## Fluence to form the altered layer of an alloy

An alloy of A and B atoms is sputtered by ions. The fluence $\Phi$ is the number of ions that have arrived per unit area. The bulk atomic fractions are $c_A^{\mathrm b}$ and $c_B^{\mathrm b}=1-c_A^{\mathrm b}$, both nonzero, and the surface fractions are $c_A$ and $c_B$. One ion removes $y_A c_A$ atoms of A and $y_B c_B$ atoms of B, so $y_A$ and $y_B$ are yields per unit surface fraction. They are taken as positive constants.

The model has four further premises.

1. Ion mixing keeps a layer of constant thickness $d$ below the surface uniform, so the layer has the surface composition. At $\Phi=0$ it has the bulk composition.
2. The atomic density $N$ is the same in the layer and in the bulk, at every composition.
3. No projectile atoms stay in the layer, and no atoms diffuse across its lower boundary.
4. The surface stays flat, and unaltered alloy remains below the layer.

The example is a model Ge-Sb film, with A = Ge and B = Sb, under Xe$^+$ ions of 1000 eV. The film is 50 nm thick and has a bulk Ge fraction of 0.3. The assumed yields per unit surface fraction are $y_A=$ 2 and $y_B=$ 4 atoms per ion. The assumed layer thickness is 3 nm, and the assumed atomic density is 4 × 10²² cm$^{-3}$. The numerical results below belong to this model.

### A wrong derivation

**The derivation in this subsection is wrong, and so is its answer.**

The layer holds $Nd\,c_A$ atoms of A per unit area. Each ion removes $y_A c_A$ of them, so

$$
Nd\,\frac{dc_A}{d\Phi}=-y_A c_A . \tag{1}
$$

With $c_A(0)=c_A^{\mathrm b}$ the solution is

$$
c_A(\Phi)=c_A^{\mathrm b}\,e^{-y_A\Phi/(Nd)} . \tag{2}
$$

The altered layer therefore forms with the fluence constant $Nd/y_A$. For the model film this is 6.00 × 10¹⁵ cm$^{-2}$, and the Ge fraction of the surface falls towards zero.

### The symptom

The same argument applied to B gives

$$
c_B(\Phi)=c_B^{\mathrm b}\,e^{-y_B\Phi/(Nd)} . \tag{3}
$$

In a binary layer $c_A+c_B=1$ at every fluence. Equations (2) and (3) give instead

$$
Nd\,\frac{d(c_A+c_B)}{d\Phi}=-(y_Ac_A+y_Bc_B)<0 .
$$

The sum starts at one and falls from the first ion on. Both fractions tend to zero, which describes an empty layer, although its thickness and density were held constant.

The fluence constants show the same contradiction. Since $c_B=1-c_A$, an exponential change of $c_A$ requires a change of $c_B$ with the same constant and the opposite sign. The wrong derivation gives $Nd/y_A$ for one component and $Nd/y_B$ for the other, and it makes both fractions fall.

Dividing by the sum does not mend the result. The normalised fraction is

$$
\tilde c_A=\frac{c_A^{\mathrm b}e^{-y_A\Phi/(Nd)}}{c_A^{\mathrm b}e^{-y_A\Phi/(Nd)}+c_B^{\mathrm b}e^{-y_B\Phi/(Nd)}} . \tag{4}
$$

For $y_B>y_A$ it tends to one. The surface would then become pure A and emit no B, while the receding surface continued to consume an alloy that contains B. Under the stated premises B would have nowhere to go.

### The faulty line

The fault is in equation (1). Its left side describes a layer of constant thickness, which moves into the solid together with the surface. Its right side counts the atoms that leave through the surface and omits the bulk atoms that enter through the moving lower boundary.

The number of entering atoms follows from the premises. One ion removes

$$
Y=y_Ac_A+y_Bc_B \tag{5}
$$

atoms in total. The layer contains $Nd$ atoms per unit area before and after, so $Y$ atoms must enter. They come from unaltered alloy, and hence $c_A^{\mathrm b}Y$ of them are A and $c_B^{\mathrm b}Y$ are B.

### The mended derivation

The balance of A in the moving layer is gain minus loss:

$$
Nd\,\frac{dc_A}{d\Phi}=c_A^{\mathrm b}\,(y_Ac_A+y_Bc_B)-y_Ac_A . \tag{6}
$$

The equation for B follows by exchanging the labels. The two right sides add up to $Y-Y=0$, so $c_A+c_B$ stays equal to one.

Put $c_B=1-c_A$ into equation (6) and collect the terms in $c_A$:

$$
Nd\,\frac{dc_A}{d\Phi}
=y_Bc_A^{\mathrm b}-\left[y_A(1-c_A^{\mathrm b})+y_Bc_A^{\mathrm b}\right]c_A .
$$

With the abbreviation

$$
\kappa=y_Ac_B^{\mathrm b}+y_Bc_A^{\mathrm b} \tag{7}
$$

this becomes $Nd\,dc_A/d\Phi=y_Bc_A^{\mathrm b}-\kappa c_A$. It is a linear equation with constant coefficients. Its solution with $c_A(0)=c_A^{\mathrm b}$ is

$$
c_A(\Phi)=c_A^\infty+\left(c_A^{\mathrm b}-c_A^\infty\right)e^{-\Phi/\Phi_0}, \tag{8}
$$

$$
\boxed{\;\Phi_0=\frac{Nd}{y_Ac_B^{\mathrm b}+y_Bc_A^{\mathrm b}}\;},\qquad
c_A^\infty=\frac{y_Bc_A^{\mathrm b}}{y_Ac_B^{\mathrm b}+y_Bc_A^{\mathrm b}} . \tag{9}
$$

Each yield in $\Phi_0$ is multiplied by the bulk fraction of the other component. The reason can be read from equation (6): a removed A atom changes the composition when a B atom replaces it, which happens with probability $c_B^{\mathrm b}$.

**Steady state.** From equation (9),

$$
\frac{y_Ac_A^\infty}{y_Bc_B^\infty}=\frac{c_A^{\mathrm b}}{c_B^{\mathrm b}} .
$$

The sputtered atoms then have the bulk composition, as conservation of each element requires when the layer no longer changes. The component with the smaller yield per unit surface fraction is enriched at the surface.

**Initial slope.** At $\Phi=0$ equation (6) gives

$$
Nd\left.\frac{dc_A}{d\Phi}\right|_0=c_A^{\mathrm b}c_B^{\mathrm b}(y_B-y_A) .
$$

For $y_B>y_A$ the fraction of A rises, whereas equation (2) makes it fall. The normalised expression (4) has the correct initial slope, so a test at small fluence alone would not expose it. Its limit at large fluence does.

**Equal yields.** For $y_A=y_B$ the steady-state fraction equals the bulk fraction, and the composition never changes. Equation (2) fails this test as well.

### Eroded depth

The surface recedes by $dz=Y\,d\Phi/N$. The total yield starts at $Y_0=y_Ac_A^{\mathrm b}+y_Bc_B^{\mathrm b}$ and tends to $Y_\infty=y_Ay_B/\kappa$. Because $Y$ is linear in $c_A$, it relaxes with the same constant $\Phi_0$. Integration gives

$$
z(\Phi)=\frac{1}{N}\left[Y_\infty\Phi+(Y_0-Y_\infty)\Phi_0\left(1-e^{-\Phi/\Phi_0}\right)\right], \tag{10}
$$

$$
Y_0-Y_\infty=\frac{c_A^{\mathrm b}c_B^{\mathrm b}(y_A-y_B)^2}{\kappa}\ge 0 .
$$

The ratio $z/d$ is the number of bulk atoms fed into the layer divided by the number of atoms it holds. It therefore measures the supply that equation (1) leaves out.

### Size of the error in the Ge-Sb film

The mended fluence constant is $\Phi_0=$ 4.62 × 10¹⁵ cm$^{-2}$. The wrong derivation gives 6.00 × 10¹⁵ cm$^{-2}$ from the Ge balance, which is 30 % too large. From the Sb balance it gives 3.00 × 10¹⁵ cm$^{-2}$, which is 35 % too small. In general the relative errors are

$$
\frac{Nd/y_A}{\Phi_0}-1=c_A^{\mathrm b}\left(\frac{y_B}{y_A}-1\right),\qquad
\frac{Nd/y_B}{\Phi_0}-1=c_B^{\mathrm b}\left(\frac{y_A}{y_B}-1\right).
$$

The error in the constant for A vanishes as $c_A^{\mathrm b}\to0$. The error in the final level remains: $c_A^\infty/c_A^{\mathrm b}$ tends to $y_B/y_A$ in this limit, while equation (2) sends $c_A/c_A^{\mathrm b}$ to zero at large fluence.

The table compares the compositions of the model film at two fluences:

| Quantity | $\Phi=\Phi_0$ | $\Phi=3\Phi_0$ |
|---|---|---|
| Ge fraction, mended, equation (8) | 0.402 | 0.453 |
| Ge fraction, wrong, equation (2) | 0.139 | 0.0298 |
| Sb fraction, wrong, equation (3) | 0.150 | 0.00693 |
| Sum of the wrong fractions | 0.289 | 0.0368 |
| Ge fraction, wrong and normalised, equation (4) | 0.480 | 0.812 |

The mended Ge fraction rises from 0.3 towards 0.462. Equation (2) thus has the wrong direction as well as the wrong constant. The normalised fraction has the right direction, but at $\Phi_0$ it has already passed the true steady-state value.

The Ge fraction of the surface is plotted against $\Phi/\Phi_0$, with the mended constant $\Phi_0$, for a bulk Ge fraction of 0.3 and yields per unit surface fraction of $y_A=$ 2 and $y_B=$ 4 atoms per ion. The mended and the normalised curves leave the bulk value with the same slope, but the first levels off at $c_A^\infty$ while the second crosses that level and climbs towards one. The curve of equation (2) falls towards zero from the start.

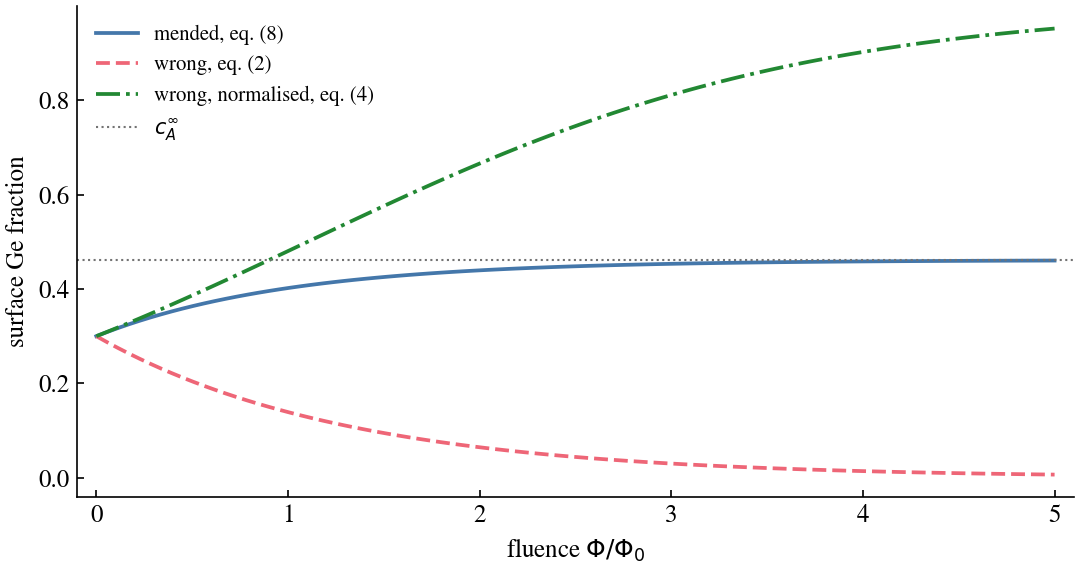

At $\Phi_0$ the eroded depth is 3.79 nm. This exceeds the layer thickness, so more bulk atoms have entered than the layer holds at any one time. The omitted term is not a small correction here.

For an ion current density $j$ of singly charged ions, $\Phi=jt/e$, where $t$ is the time and $e$ the elementary charge. At 0.1 mA/cm$^2$ the relaxation time $e\Phi_0/j$ is 7.39 s. The wrong Ge constant would give 9.61 s.

The fluence at which a fraction $f$ of the total composition change remains is

$$
\Phi_f=\Phi_0\ln\frac1f .
$$

For $f=$ 0.01 this is 2.13 × 10¹⁶ cm$^{-2}$. By equation (10) the eroded depth is then 16.7 nm. Together with the mixed layer this is less than the film thickness, so the premise of unaltered alloy below the layer holds up to this fluence.